\section*{Schwinger's series or its first term: which is the pair-creation rate?}

\textbf{Question.} For Dirac fermions of mass $m$ in a constant field $E$, I find two ``rates'' per volume (with $\hbar=c=1$): $(eE)^2/(4\pi^3)$ times $\exp(-\pi m^2/eE)$, and the same prefactor times $\sum_{n\ge1}n^{-2}\exp(-n\pi m^2/eE)$. Which one counts pairs? I am interested in narrow-gap HgCdTe near zero gap, so I cannot assume that the exponential is small. How do the two scale with field, gap and film thickness, and where are the crossovers?

\medskip
\textbf{Answer.} The single exponential gives the mean number of pairs. The series gives the decay rate of the probability that no pair has been created. Both follow from one tunnelling probability, summed in two ways.

\subsection*{Model and dimensional analysis}

Take $H=v\,\boldsymbol\alpha\cdot\mathbf p+\beta\Delta$, with Dirac matrices $\boldsymbol\alpha,\beta$, velocity $v$ and gap $2\Delta=2mv^2$. The premises are that there are no other bands, the lower band starts full and the upper empty, and carriers neither scatter nor interact. The field is prescribed, uniform and directed so that the kinetic momentum obeys $dp_z=eE\,dt$, with $eE>0$. Units are SI.

For a large volume $V$ (an area in two dimensions) and a long time $T$, define the creation rate $\Gamma$ and the persistence exponent $w$ through the mean pair number and the no-pair probability:
\begin{equation}
\langle N\rangle=\Gamma VT,\qquad P_0=\exp(-wVT).
\end{equation}
The four quantities $\hbar$, $v$, $eE$ and $\Delta$ involve three independent dimensions, so they form one independent pure number $x$. Choose it and a length $\ell$ as
\begin{equation}
x=\frac{\pi\Delta^2}{\hbar v\,eE}=\frac{E_c}{E},\qquad
E_c=\frac{\pi\Delta^2}{e\hbar v},\qquad
\ell=\sqrt{\frac{\hbar v}{eE}}.
\end{equation}
In $d$ dimensions each rate must be $v/\ell^{d+1}$ times a function of $x$, hence proportional to $E^{(d+1)/2}$ at zero gap. The long-time premise is that the swept momentum $eET$ far exceeds both momentum scales, $\hbar/\ell$ and $\Delta/v$:
\begin{equation}
T\gg T_0=\frac{\ell}{v}\max\left(1,\sqrt{x/\pi}\right).
\end{equation}

\subsection*{One probability, two sums}

The transverse momentum $\hbar\mathbf k$ is conserved. The part of $H$ without $p_z$ anticommutes with $\alpha_z$ and squares to $\epsilon^2=\Delta^2+\hbar^2v^2k^2$. Thus $H$ splits into $g=2$ blocks $vp_z\sigma_z+\epsilon\sigma_x$, with Pauli matrices $\sigma_i$. One two-component flavour in two dimensions has $g=1$. As $p_z$ sweeps linearly through zero, the Landau--Zener formula gives the probability that a block ends in its upper level, making a pair:
\begin{equation}
P=\mathrm e^{-\pi\lambda},\qquad
\lambda=\frac{\epsilon^2}{\hbar v\,eE}=\frac{x}{\pi}+k^2\ell^2 .
\end{equation}
Per unit time and unit length along the field, $eE/(2\pi\hbar)=v/(2\pi\ell^2)$ values of $p_z$ cross zero. The blocks are independent and each yields one pair or none, so $\langle N\rangle=\sum P$ and $P_0=\prod(1-P)$. Therefore
\begin{equation}
\begin{pmatrix}\Gamma_d\\ w_d\end{pmatrix}
=\frac{g\,v}{2\pi\ell^2}\int\frac{d^{d-1}k}{(2\pi)^{d-1}}
\begin{pmatrix}P\\ -\ln(1-P)\end{pmatrix}.
\end{equation}
Expand $-\ln(1-P)=\sum_{n\ge1}P^n/n$. In the $n$th term each transverse Gaussian integral contributes $1/(2\pi\ell\sqrt n)$. With $\mathrm{Li}_a(z)=\sum_{n\ge1}z^n/n^a$, the three-dimensional results are
\begin{equation}\label{eq:three}
\Gamma_3=\frac{(eE)^2}{4\pi^3\hbar^2v}\,\mathrm e^{-x},\qquad
w_3=\frac{(eE)^2}{4\pi^3\hbar^2v}\,\mathrm{Li}_2(\mathrm e^{-x}).
\end{equation}
These are your two expressions when $\hbar=v=1$. Per two-dimensional flavour,
\begin{equation}\label{eq:two}
\Gamma_2=\frac{(eE)^{3/2}}{4\pi^2\hbar^{3/2}v^{1/2}}\,\mathrm e^{-x},\qquad
w_2=\frac{(eE)^{3/2}}{4\pi^2\hbar^{3/2}v^{1/2}}\,\mathrm{Li}_{3/2}(\mathrm e^{-x}),
\end{equation}
and the massless case is $x=0$. The ratio
\begin{equation}\label{eq:ratio}
\rho_d=\frac{w_d}{\Gamma_d}=1+\sum_{n\ge2}\frac{\mathrm e^{-(n-1)x}}{n^{(d+1)/2}}
\end{equation}
exceeds unity and decreases monotonically with $x$.

\subsection*{Weak field or wide gap: $x\gg1$}

Here $P\le\mathrm e^{-x}\ll1$ in every block, and \eqref{eq:ratio} gives
\begin{equation}
\rho_3=1+\frac{\mathrm e^{-x}}{4}+O(\mathrm e^{-2x}),\qquad
\rho_2=1+\frac{\mathrm e^{-x}}{2\sqrt2}+O(\mathrm e^{-2x}).
\end{equation}
The two rates merge, and at fixed nonzero gap both vanish faster than any power of $E$ as $E\to0$.

\subsection*{Strong field or closing gap: $x\ll1$}

The creation rate is its zero-gap value times $1-x+O(x^2)$, so its leading correction is quadratic in $\Delta$. For $w_3$, integrate
\begin{equation}
\frac{d}{dx}\mathrm{Li}_2(\mathrm e^{-x})=\ln(1-\mathrm e^{-x})=\ln x-\frac x2+O(x^2)
\end{equation}
from $\mathrm{Li}_2(1)=\pi^2/6$ and multiply by $\mathrm e^x$:
\begin{equation}
\rho_3=\frac{\pi^2}{6}+x\left(\ln x-1+\frac{\pi^2}{6}\right)+O(x^2\ln x).
\end{equation}
For $w_2$, subtract $\mathrm{Li}_{3/2}(1)=\zeta(3/2)$, where $\zeta$ is the Riemann zeta function. With $u=nx$, the remaining sum $\sum_n n^{-3/2}(\mathrm e^{-nx}-1)$ becomes, to leading order, $\sqrt x\int_0^\infty u^{-3/2}(\mathrm e^{-u}-1)\,du=-2\sqrt{\pi x}$. Hence
\begin{equation}
\rho_2=\zeta(3/2)-2\sqrt{\pi x}+O(x).
\end{equation}
A small gap thus enters $w_3$ as $\Delta^2\ln\Delta$ and $w_2$ linearly. At zero gap, using $w$ as the creation rate overcounts pairs by a factor 1.64 in three dimensions and 2.61 in two, whatever the field.

\subsection*{Crossovers in field and gap}

From \eqref{eq:three} and \eqref{eq:two},
\begin{equation}
\frac{\partial\ln\Gamma_d}{\partial\ln E}=\frac{d+1}{2}+x,
\end{equation}
so power-law growth gives way to exponential sensitivity around $x=1$. This means $E=E_c$ at fixed gap, or $2\Delta=2\sqrt{\hbar v\,eE/\pi}$ at fixed field. If $v$ is varied instead, $\Gamma_3\propto x\,\mathrm e^{-x}$, which peaks at $x=1$.

The ratio has its own crossover. Solving \eqref{eq:ratio} numerically, the excess $\rho_d-1$ is half its zero-gap value at $x=0.256$ for $d=3$ and at $x=0.101$ for $d=2$. Both points lie at fields above $E_c$.

The two rates merge at large $x$ and separate as the field grows or the gap closes, with most of the rise in their ratio coming above $E_c$. The curves show $\rho_d$ from \eqref{eq:ratio} against $x$, its only parameter. Toward zero gap $\rho_3$ levels off at $\pi^2/6$, while $\rho_2$ approaches the higher limit $\zeta(3/2)$ more slowly because its correction goes as $\sqrt x$.

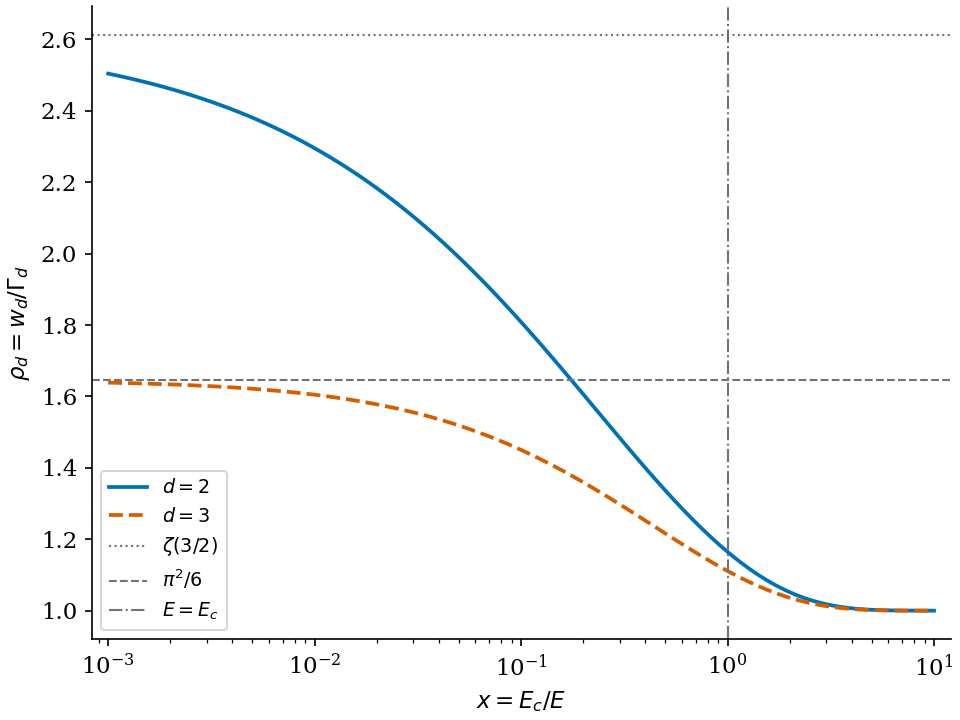

\subsection*{Thickness: from $E^2$ to $E^{3/2}$}

Model a film of thickness $L$, with the field in its plane, by periodic boundary conditions $k_y=2\pi j/L$ with integer $j$, keeping $\Delta$ fixed. This adds one pure number, $s=L/(2\pi\ell)$. The Gaussian integral over $k_y$ is replaced by a sum, whose two forms are related by Poisson summation:
\begin{equation}\label{eq:theta}
\theta(s)=\sum_{j=-\infty}^{\infty}\mathrm e^{-\pi j^2/s^2}
=s\sum_{j=-\infty}^{\infty}\mathrm e^{-\pi j^2s^2}.
\end{equation}
The rates per area, with both blocks counted, are
\begin{equation}\label{eq:film}
\Gamma_L=2\Gamma_2\,\theta(s),\qquad
w_L=\frac{v}{2\pi^2\ell^3}\sum_{n\ge1}\frac{\mathrm e^{-nx}}{n^{3/2}}\,\theta\!\left(\frac{s}{\sqrt n}\right).
\end{equation}
Since $2s\Gamma_2=L\Gamma_3$, the two forms of \eqref{eq:theta} give
\begin{equation}
\Gamma_L\simeq
\begin{cases}
2\Gamma_2\left(1+2\mathrm e^{-\pi/s^2}\right), & s\ll1,\\
L\Gamma_3\left(1+2\mathrm e^{-\pi s^2}\right), & s\gg1.
\end{cases}
\end{equation}
The leading terms cross at $s=1$, that is, at
\begin{equation}
E_L=\frac{4\pi^2\hbar v}{eL^2},
\end{equation}
where $\Gamma_L$ exceeds either by 8.6 percent. At zero gap the film's rate grows as $E^{3/2}$ well below $E_L$ and as $E^2$ well above it.

Now take $w_L$ at zero gap. For small $s$, the leading correction comes from $n=1$, $j=\pm1$. For large $s$, the second form of \eqref{eq:theta} produces the sums $\sum_n n^{-2}\exp(-\pi j^2s^2/n)$. The one with $j=0$ is $\pi^2/6$. For $j\ne0$ the summand vanishes with all its derivatives as $n\to0$, so the Euler--Maclaurin formula replaces the sum by its integral, $1/(\pi j^2s^2)$. These terms add up to $\pi/(3s^2)$, giving
\begin{equation}
w_L\simeq
\begin{cases}
2w_2\left(1+\dfrac{2\mathrm e^{-\pi/s^2}}{\zeta(3/2)}\right), & s\ll1,\\[2ex]
Lw_3\left(1+\dfrac{2}{\pi s^2}\right), & s\gg1.
\end{cases}
\end{equation}
At zero gap the persistence exponent therefore approaches its bulk value as a power of thickness, whereas the creation rate approaches its own as a Gaussian.

\subsection*{Numbers for a narrow-gap model}

To represent your HgCdTe setting, assume $v=1000$ km/s and a gap $2\Delta=20$ meV. The results belong to this two-band model, not to the material. The crossover field is $E_c=4.77$ kV/cm, and $\rho_3-1$ reaches half its limiting value at $18.6$ kV/cm. Equation \eqref{eq:three} gives:

\begin{center}
\begin{tabular}{cccccc}
\hline
$E$ (kV/cm) & $x$ & $\ell$ (nm) & $T_0$ (fs) & $\Gamma_3$ ($\mu\mathrm m^{-3}\,\mathrm{ps}^{-1}$) & $w_3/\Gamma_3$\\
\hline
$1$ & $4.77$ & $81.1$ & $100$ & $1.57$ & $1.002$\\
$5$ & $0.955$ & $36.3$ & $36.3$ & $1790$ & $1.117$\\
$50$ & $0.0955$ & $11.5$ & $11.5$ & $4.23 \times 10^{5}$ & $1.455$\\
\hline
\end{tabular}
\end{center}

Now hold the field at $1$ kV/cm and close the gap. The crossover $x=1$ is passed at $2\Delta=9.15$ meV. At zero gap, $\Gamma_3=186\ \mu\mathrm m^{-3}\,\mathrm{ps}^{-1}$ and $w_3=306\ \mu\mathrm m^{-3}\,\mathrm{ps}^{-1}$, while one massless two-dimensional flavour has $\Gamma_2=47.4\ \mu\mathrm m^{-2}\,\mathrm{ps}^{-1}$.

A gapless film of assumed thickness $100$ nm has $E_L=26.0$ kV/cm. At $1$ kV/cm it lies on the two-dimensional side, with $s=0.196$, and \eqref{eq:film} gives $\Gamma_L=94.9\ \mu\mathrm m^{-2}\,\mathrm{ps}^{-1}$, which is 5.10 times the bulk estimate $L\Gamma_3$.